## Problem: orders in the CCS–CC2–CCSD–CC3 hierarchy for an N₂-like bond stretch

Take $H=F+\lambda\Phi$ with canonical closed-shell Hartree–Fock orbitals, fluctuation potential $\Phi$ and physical $\lambda=1$. A model of N₂ valence excitations has one single (S), double (D) and triple (T) configuration of equal symmetry:

$$J=\begin{pmatrix}\epsilon_S+\lambda a+\lambda^2c&\lambda s&\lambda p\\ \lambda d&\epsilon_D+\lambda u&\lambda q\\ \lambda^2g&\lambda r&\epsilon_T+\lambda x\end{pmatrix}$$

All matrix parameters are assumed.

| Bond length / Å | $\epsilon_S$ / eV | $\epsilon_D$ / eV | $\epsilon_T$ / eV |
|---|---|---|---|
| 1.10 | 13 | 26 | 39 |
| 1.40 | 10 | 20 | 30 |

At both lengths, in eV: $a$ = −4, $c$ = −0.5, $u$ = −6, $x$ = −8, $s$ = 1.5, $d$ = 2, $p$ = 1, $g$ = −0.3, $q$ = 1.5, $r$ = 1.5.

In the model, CCS keeps $\epsilon_S+\lambda a$; CC2 drops T and $u$; CCSD drops T; CC3 drops $x$.

Find (a) the order through which each method is correct, (b) the CC2 single-excitation energies, (c) the leading omissions, full model minus method.

## Solution

**(a) Orders.** $\Phi$ changes excitation rank by at most 2, and its rank $+2$ part commutes with excitation operators. Amplitudes start at $T_2\sim\lambda$ and $T_1,T_3\sim\lambda^2$. Hence $J_{SD},J_{DS},J_{ST},J_{DT},J_{TD}\sim\lambda$, but $J_{TS}\sim\lambda^2$. CC2 and CC3 retain $T_1$ as a zeroth-order parameter when their equations are built.

For separated $\epsilon_S,\epsilon_D,\epsilon_T$, the omissions enter as follows:

- CCS: $J_{SD}J_{DS}$ and $T_2$ in $J_{SS}$, S at $\lambda^2$.
- CC2: the $\lambda$ part of $J_{DD}$, S at $\lambda^3$, D at $\lambda$.
- CCSD: $J_{ST}J_{TS}$ and $J_{ST}J_{TD}J_{DS}$, S at $\lambda^3$; $J_{DT}J_{TD}$, D at $\lambda^2$.
- CC3: the $\lambda$ part of $J_{TT}$, S at $\lambda^4$, D at $\lambda^3$. Quadruples enter no earlier.

Singles are therefore correct through orders 1, 2, 2, 3; doubles through none, 0, 1, 2.

**(b) CC2.** The doubles block is $\epsilon_D$, diagonal. Its row gives $R_D=-(\epsilon_D-\omega)^{-1}J_{DS}R_S$ for $\omega\ne\epsilon_D$, so

$$J_{\rm eff}(\omega)=J_{SS}-J_{SD}(\epsilon_D-\omega)^{-1}J_{DS}.$$

The inverse is a division; the remaining contractions can be ordered with at most five orbital indices, hence $N^5$ cost.

With $A=\epsilon_S+a+c$, the root connected to $\epsilon_S$ is

$$\omega=\frac{A+\epsilon_D}{2}-\sqrt{\left(\frac{\epsilon_D-A}{2}\right)^2+sd}.$$

This gives 8.33 eV at 1.10 Å and 5.30 eV at 1.40 Å.

**(c) Omissions.** Let $\Delta_D=\epsilon_D-\epsilon_S$, $\Delta_T=\epsilon_T-\epsilon_S$, $\Delta'=\epsilon_T-\epsilon_D$. Eliminating the other two configurations and expanding gives

$$\omega_S^{(2)}=c-\frac{sd}{\Delta_D},\qquad \omega_S^{(3)}=\frac{sd(u-a)}{\Delta_D^2}+\tau,$$

$$\tau=\frac{p}{\Delta_T}\left(\frac{rd}{\Delta_D}-g\right),\qquad \omega_D^{(2)}=\frac{sd}{\Delta_D}-\frac{qr}{\Delta'}.$$

Restoring $x$ shifts the triples denominators by $\lambda x$, which gives the CC3 rows.

| State, method | Leading omission at $\lambda=1$ | 1.10 Å / eV | 1.40 Å / eV |
|---|---|---|---|
| S, CCS | $c-sd/\Delta_D$ | −0.731 | −0.800 |
| S, CC2 | $sdu/\Delta_D^2+\tau$ | −0.0861 | −0.150 |
| S, CCSD | $\tau$ | 0.0204 | 0.0300 |
| S, CC3 | $-x\tau/\Delta_T$ | 0.00628 | 0.0120 |
| D, CC2 | $u$ | −6 | −6 |
| D, CCSD | $-qr/\Delta'$ | −0.173 | −0.225 |
| D, CC3 | $qrx/\Delta'^2$ | −0.107 | −0.180 |

In this model, stretching shrinks the denominators and enlarges every listed omission except $u$; the orders stay the same.

The absolute error of each method in the single-excitation energy $\omega_S$, measured against the full model, is plotted against $\lambda$ for the matrix parameters at 1.10 Å. Towards small $\lambda$ the CC2 and CCSD curves run parallel, both falling as $\lambda^3$, while CCS falls only as $\lambda^2$ and CC3 as $\lambda^4$. CCSD thus improves on CC2 by a smaller prefactor, and CC3 by a higher order.

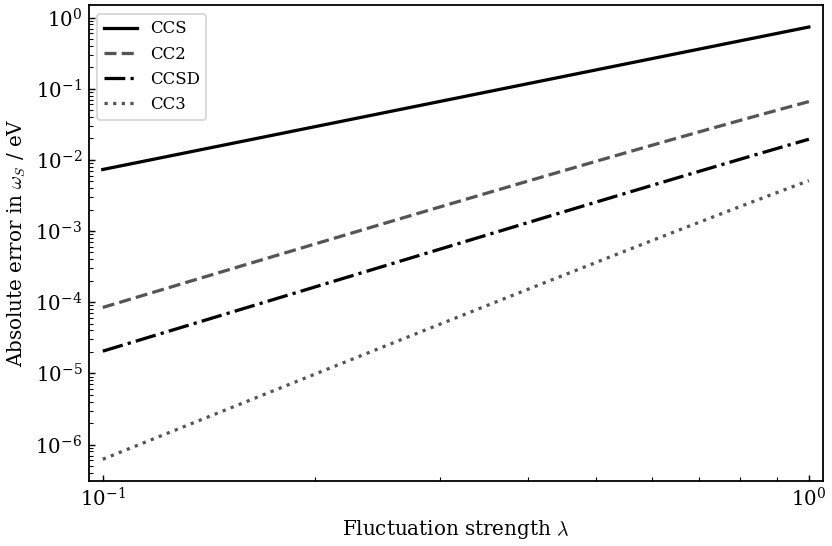

